# Adiabatic temperature rise as a measure of total radical flow

A gas carrying atoms A enters a thermally insulated flow calorimeter, where all the atoms recombine to molecules A₂. The gas leaves warmer than it entered by

$$\Delta T=\frac{x\,H_b}{2\,C_p}.$$

Here $x$ is the inlet mole fraction of atoms, $H_b$ the molar bond enthalpy of A₂ at the inlet temperature, and $C_p$ the mean heat capacity of the product mixture per mole of inlet gas. Solved for the atoms, the same relation turns a temperature reading into a radical flow in moles per second. This page derives both forms and applies them to atomic hydrogen in molecular hydrogen over platinum.

## Symbols and conventions

| Symbol | Meaning |
|---|---|
| A, M, C | atom, molecule A₂, inert carrier gas |
| $\dot n$ | total molar flow at the inlet, each atom A counted as one particle |
| $x,\ y,\ z$ | inlet flow fractions of A, M and C, with $x+y+z=1$ |
| $T_0,\ T_1$ | inlet and exit temperature, $\Delta T=T_1-T_0$ |
| $h_i(T)$ | molar enthalpy of species $i$, chemical part included |
| $c_i(T)$ | molar heat capacity at constant pressure, $c_i=dh_i/dT$ |
| $\bar c_i$ | mean of $c_i$ between $T_0$ and $T_1$ |
| $H_b$ | enthalpy to split one mole of A₂ into two moles of A at $T_0$ |

The fraction $x$ is a ratio of flows, $x=\dot n_A/\dot n$. It equals the local mole fraction if the inlet composition is uniform and all species cross the inlet with the same mean velocity. Enthalpies of all species refer to one common zero for each element, so that differences between A and M are meaningful.

## Premises

1. **Steady state.** Neither matter nor energy accumulates in the calorimeter. This covers the gas, the catalyst and the walls.
2. **Insulation.** No heat crosses the boundary, either through the walls or by conduction through the gas at the two ports. No shaft or electrical work is done.
3. **Slow flow.** The difference in kinetic and potential energy between inlet and exit is set to zero.
4. **Ideal gases.** The molar enthalpy of each species depends on temperature alone.
5. **Thermal inlet.** All species enter at the uniform temperature $T_0$, with their internal motions in equilibrium at $T_0$. Ions and electronically excited particles are absent.
6. **Complete recombination.** Every atom ends in a molecule through $2\mathrm A\to\mathrm A_2$. No other reaction takes place.
7. **Thermal exit.** The product gas leaves at the uniform temperature $T_1$, with its internal motions in equilibrium at $T_1$.
8. **Positive quantities.** $H_b>0$, and each heat capacity stays above some positive constant.

## Step 1: count the particles

At the inlet the species flows are

$$\dot n_A=x\dot n,\qquad \dot n_M=y\dot n,\qquad \dot n_C=z\dot n .$$

In the steady state the nuclei of element A leave as fast as they arrive. An atom brings one nucleus and a molecule two. With primes for the exit, and $\dot n_A'=0$ by premise 6,

$$\dot n_A+2\dot n_M=2\dot n_M'
\quad\Rightarrow\quad
\dot n_M'=\left(y+\frac x2\right)\dot n .$$

The carrier passes unchanged, so $\dot n_C'=z\dot n$. The total exit flow is therefore

$$\dot n'=\left(y+\frac x2+z\right)\dot n=\left(1-\frac x2\right)\dot n .$$

Each mole of inlet gas thus becomes $1-x/2$ moles of product. This factor decides which heat capacity belongs in the result.

## Step 2: balance the energy

The first law for an open system counts, for each mole that crosses a port, its internal energy $u_i$ plus the flow work needed to push it across. Together these make the molar enthalpy $h_i$. Premises 1 to 3 remove accumulation, heat, other work, and kinetic and potential terms. What remains is

$$\sum_i \dot n_i\,h_i(T_0)=\sum_i \dot n_i'\,h_i(T_1).$$

Inserting the flows of Step 1 and dividing by $\dot n$ gives

$$x\,h_A(T_0)+y\,h_M(T_0)+z\,h_C(T_0)
=\left(y+\frac x2\right)h_M(T_1)+z\,h_C(T_1).$$

The balance contains no rate constant and no position. The reaction path inside the calorimeter therefore does not matter: atoms that recombine in the gas and atoms that recombine on the catalyst contribute alike.

## Step 3: introduce the bond enthalpy

By definition,

$$H_b=2h_A(T_0)-h_M(T_0)
\quad\Rightarrow\quad
x\,h_A(T_0)=\frac x2\left[H_b+h_M(T_0)\right].$$

The factor one half enters here: one bond forms for every two atoms. Substituting this into the balance and moving all molecular and carrier enthalpies to the right yields

$$\frac{xH_b}{2}
=\left(y+\frac x2\right)\left[h_M(T_1)-h_M(T_0)\right]
+z\left[h_C(T_1)-h_C(T_0)\right].$$

The left side is the enthalpy released per mole of inlet gas if recombination takes place at $T_0$. The right side is the enthalpy that warms the products from $T_0$ to $T_1$.

## Step 4: define the mean heat capacity

For each species, integration of $c_i=dh_i/dT$ gives

$$h_i(T_1)-h_i(T_0)=\int_{T_0}^{T_1}c_i(T)\,dT=\bar c_i\,\Delta T .$$

Define the heat capacity of the product mixture **per mole of inlet gas** as

$$C_p=\left(y+\frac x2\right)\bar c_M+z\,\bar c_C .$$

The balance becomes $xH_b/2=C_p\Delta T$, and hence

$$\boxed{\Delta T=\frac{x\,H_b}{2\,C_p}}$$

Because $\bar c_i$ depends on $T_1$, this is in general an equation for $T_1$ rather than an explicit formula. It has one solution. The right side of the balance in Step 3 is zero at $T_1=T_0$, and its slope $(y+x/2)c_M(T_1)+z\,c_C(T_1)$ stays above a positive constant by premise 8. It therefore rises continuously without bound and takes the value $xH_b/2$ once.

If the heat capacity is instead quoted per mole of product gas, $C_p^{\text{prod}}=C_p/(1-x/2)$, the same temperature rise reads

$$\Delta T=\frac{x\,H_b}{(2-x)\,C_p^{\text{prod}}}.$$

## Step 5: turn the temperature rise into a radical flow

Multiplying $xH_b/2=C_p\Delta T$ by $\dot n$ and using $\dot n_A=x\dot n$ gives

$$\boxed{\dot n_A=\frac{2\,\dot n\,C_p\,\Delta T}{H_b}}$$

Two consequences make this a measure of the **total** radical flow.

**The inlet profile drops out.** Let $N_i$ be the molar flux of species $i$ through an element $dS$ of the inlet. Since $T_0$ is uniform, the enthalpy flow of that species is

$$\int N_i\,h_i(T_0)\,dS=h_i(T_0)\int N_i\,dS=h_i(T_0)\,\dot n_i .$$

The energy balance thus contains the integrated flow $\dot n_i$, whatever the distribution of atoms over the cross-section.

**The feed flows suffice.** Suppose the radical source is fed with A₂ at molar flow $\Phi_M$ and with carrier at molar flow $\Phi_C$, and that all of this gas reaches the calorimeter as A, A₂ or carrier. Conservation of nuclei from feed to exit gives $\dot n_M'=\Phi_M$, and likewise $\dot n_C'=\Phi_C$. Therefore

$$\dot n\,C_p=\Phi_M\,\bar c_M+\Phi_C\,\bar c_C .$$

The degree of dissociation does not appear. Two feed flows, two temperatures, the bond enthalpy and the heat capacities of the stable gases determine $\dot n_A$. The inlet fraction $x$ need not be known beforehand.

## Atoms in their own molecular gas

Without carrier, $z=0$ and $y=1-x$. Then

$$C_p=\left(1-\frac x2\right)\bar c_M,
\qquad
\Delta T=\frac{x\,H_b}{(2-x)\,\bar c_M}.$$

Let $\alpha$ be the fraction of the fed molecules that arrives as atoms. One mole of feed then arrives as $2\alpha$ moles of atoms and $1-\alpha$ moles of molecules, so

$$x=\frac{2\alpha}{1+\alpha},\qquad \alpha=\frac{x}{2-x}.$$

The temperature rise simplifies to

$$\Delta T=\frac{\alpha\,H_b}{\bar c_M}.$$

This has a direct reading: each mole of feed gets back the enthalpy of its $\alpha$ moles of broken bonds and uses it to warm one mole of molecules. For a gas of atoms alone, $x=1$ and $\alpha=1$, and both expressions give $\Delta T=H_b/\bar c_M$.

With a constant heat capacity, $\Delta T$ is proportional to $\alpha$, and at fixed feed also to the radical flow $\dot n_A=2\alpha\Phi_M$. It is not proportional to $x$, because the denominator $2-x$ falls as $x$ grows.

## Check: heat first, recombine afterwards

Enthalpy is a function of state, so another path between the same end states must give the same $T_1$. Warm the unreacted inlet gas from $T_0$ to $T_1$, then let it recombine at $T_1$. The warming needs the heat capacity of the **inlet** mixture,

$$C_{\text{in}}=x\,\bar c_A+y\,\bar c_M+z\,\bar c_C,$$

and the recombination releases the bond enthalpy **at the exit temperature**,

$$H_b(T_1)=H_b+(2\bar c_A-\bar c_M)\,\Delta T .$$

The second relation follows from integrating $d(2h_A-h_M)/dT=2c_A-c_M$. The balance on this path is

$$\frac x2\,H_b(T_1)=C_{\text{in}}\,\Delta T .$$

Inserting $H_b(T_1)$ and collecting the terms in $\Delta T$,

$$\frac{xH_b}{2}
=\left[C_{\text{in}}-x\,\bar c_A+\frac x2\,\bar c_M\right]\Delta T
=\left[\left(y+\frac x2\right)\bar c_M+z\,\bar c_C\right]\Delta T
=C_p\,\Delta T .$$

Both paths agree. The check also fixes the pairing: the bond enthalpy at $T_0$ goes with the products, and the bond enthalpy at $T_1$ goes with the inlet mixture.

## Heat capacity that varies linearly

To evaluate the mean explicitly for atoms in their own molecular gas, take

$$c_M(T)=c_0+c_1\,(T-T_0),\qquad c_0>0,\quad c_1>0 .$$

Its mean over the interval is

$$\bar c_M=\frac1{\Delta T}\int_0^{\Delta T}(c_0+c_1u)\,du=c_0+\frac{c_1\Delta T}{2}.$$

With $q=\alpha H_b=xH_b/(2-x)$, the enthalpy released per mole of feed, the condition $\bar c_M\Delta T=q$ becomes

$$\frac{c_1}{2}\,\Delta T^2+c_0\,\Delta T-q=0 .$$

The product of the two roots is $-2q/c_1<0$, so one root is positive. It is

$$\Delta T=\frac{-c_0+\sqrt{c_0^2+2c_1q}}{c_1}
=\frac{2q}{c_0+\sqrt{c_0^2+2c_1q}} .$$

The second form follows on multiplying numerator and denominator by $c_0+\sqrt{c_0^2+2c_1q}$. For $c_1\to0$ it goes over into $q/c_0$, the result for a constant heat capacity.

## When a premise is relaxed

**Heat loss.** Let heat leave the calorimeter at the rate $\dot Q>0$, with all other premises kept. The released enthalpy now warms the gas and supplies the loss:

$$\frac{\dot n_A H_b}{2}=\dot n\,C_p\,\Delta T+\dot Q
\quad\Rightarrow\quad
\dot n_A=\frac{2\left(\dot n\,C_p\,\Delta T+\dot Q\right)}{H_b}.$$

Leaving out $\dot Q$ makes the inferred flow too small by $2\dot Q/H_b$.

**Incomplete recombination.** Let a fraction $\xi$ of the atoms recombine, with $0\le\xi\le1$, and take constant heat capacities. The exit gas then contains, per mole of inlet gas, $(1-\xi)x$ moles of atoms, $y+\xi x/2$ moles of molecules and $z$ moles of carrier. Repeating Steps 2 to 4 with these amounts gives

$$\Delta T(\xi)=\frac{\xi\,x\,H_b}{2\,C(\xi)},
\qquad
C(\xi)=(1-\xi)\,x\,c_A+\left(y+\frac{\xi x}{2}\right)c_M+z\,c_C .$$

Since $C(\xi)$ is linear in $\xi$, the combination $C(\xi)-\xi\,C'(\xi)$ equals $C(0)$. The quotient rule then yields

$$\frac{d\,\Delta T}{d\xi}=\frac{xH_b}{2}\,\frac{C(0)}{C(\xi)^2}>0
\qquad (x>0).$$

The temperature rise grows steadily with $\xi$ and is largest at $\xi=1$. A reading taken with $\xi<1$ and inserted into the formula of Step 5 therefore gives less than the true radical flow. Heat loss and incomplete recombination err in the same direction, so the formula then supplies a lower bound.

## Numerical illustration: atomic hydrogen over platinum

Hydrogen from a radical source flows through an insulated calorimeter that contains a platinum surface. The inlet gas holds 2 percent H in H₂, enters at 300 K and has a total molar flow of 0.001 mol/s. The platinum is taken to recombine all atoms and to be in a steady state, as premises 6 and 1 require. Under these premises no property of the metal enters the result.

The gas is a model with an assumed bond enthalpy $H_b=$ 440 kJ/mol and an assumed linear heat capacity with $c_0=$ 29 J/(mol K) and $c_1=$ 0.002 J/(mol K²). The numbers below are results of this model.

1. **Dissociated fraction of the feed.** $\alpha=x/(2-x)=$ 0.0101.
2. **Enthalpy released per mole of feed.** $q=\alpha H_b=$ 4.44 kJ/mol.
3. **Temperature rise.** The positive root of the quadratic equation is $\Delta T=$ 152.5 K, so the gas leaves at $T_1=$ 452.5 K.
4. **Mean heat capacity.** $\bar c_M=c_0+c_1\Delta T/2=$ 29.15 J/(mol K) per mole of product. Per mole of inlet gas, $C_p=(1-x/2)\,\bar c_M=$ 28.86 J/(mol K).
5. **Check with the main result.** $xH_b/(2C_p)=$ 152.5 K, in agreement with item 3. Using $\bar c_M$ in place of $C_p$ would give 150.9 K, which is too low by the factor $1-x/2$.
6. **Released power.** $\dot n\,xH_b/2=$ 4.40 W, all of it carried away by the warmer gas.
7. **Radical flow.** At this operating point, the ratio of radical flow to temperature rise is $2\dot nC_p/H_b=$ 1.31 × 10⁻⁷ mol/(s K). Multiplied by $\Delta T$, it returns $\dot n_A=$ 2.00 × 10⁻⁵ mol/s, the flow of hydrogen atoms that entered.

The three curves start together and spread apart as the inlet fraction $x$ grows: a constant heat capacity $c_0$ puts the temperature rise above the full result, and $\bar c_M$ in place of $C_p$ puts it below. Plotted is $\Delta T$ against $x$ for the model gas, with $H_b=$ 440 kJ/mol and $c_0=$ 29 J/(mol K) held fixed; $c_1$ is 0.002 J/(mol K²) except in the curve for constant heat capacity, where it is zero.

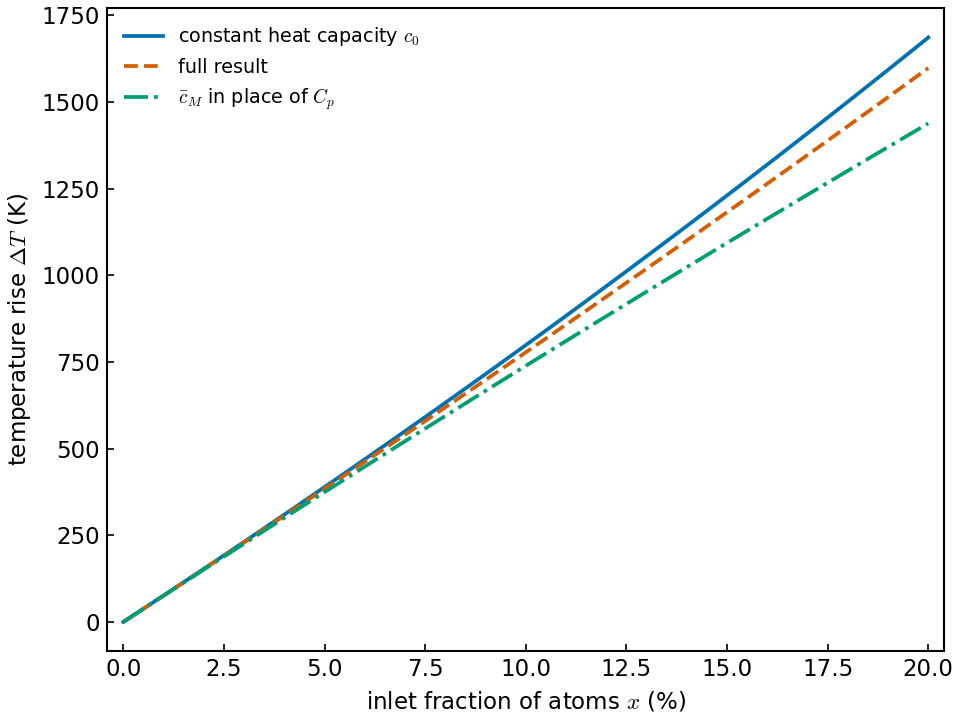

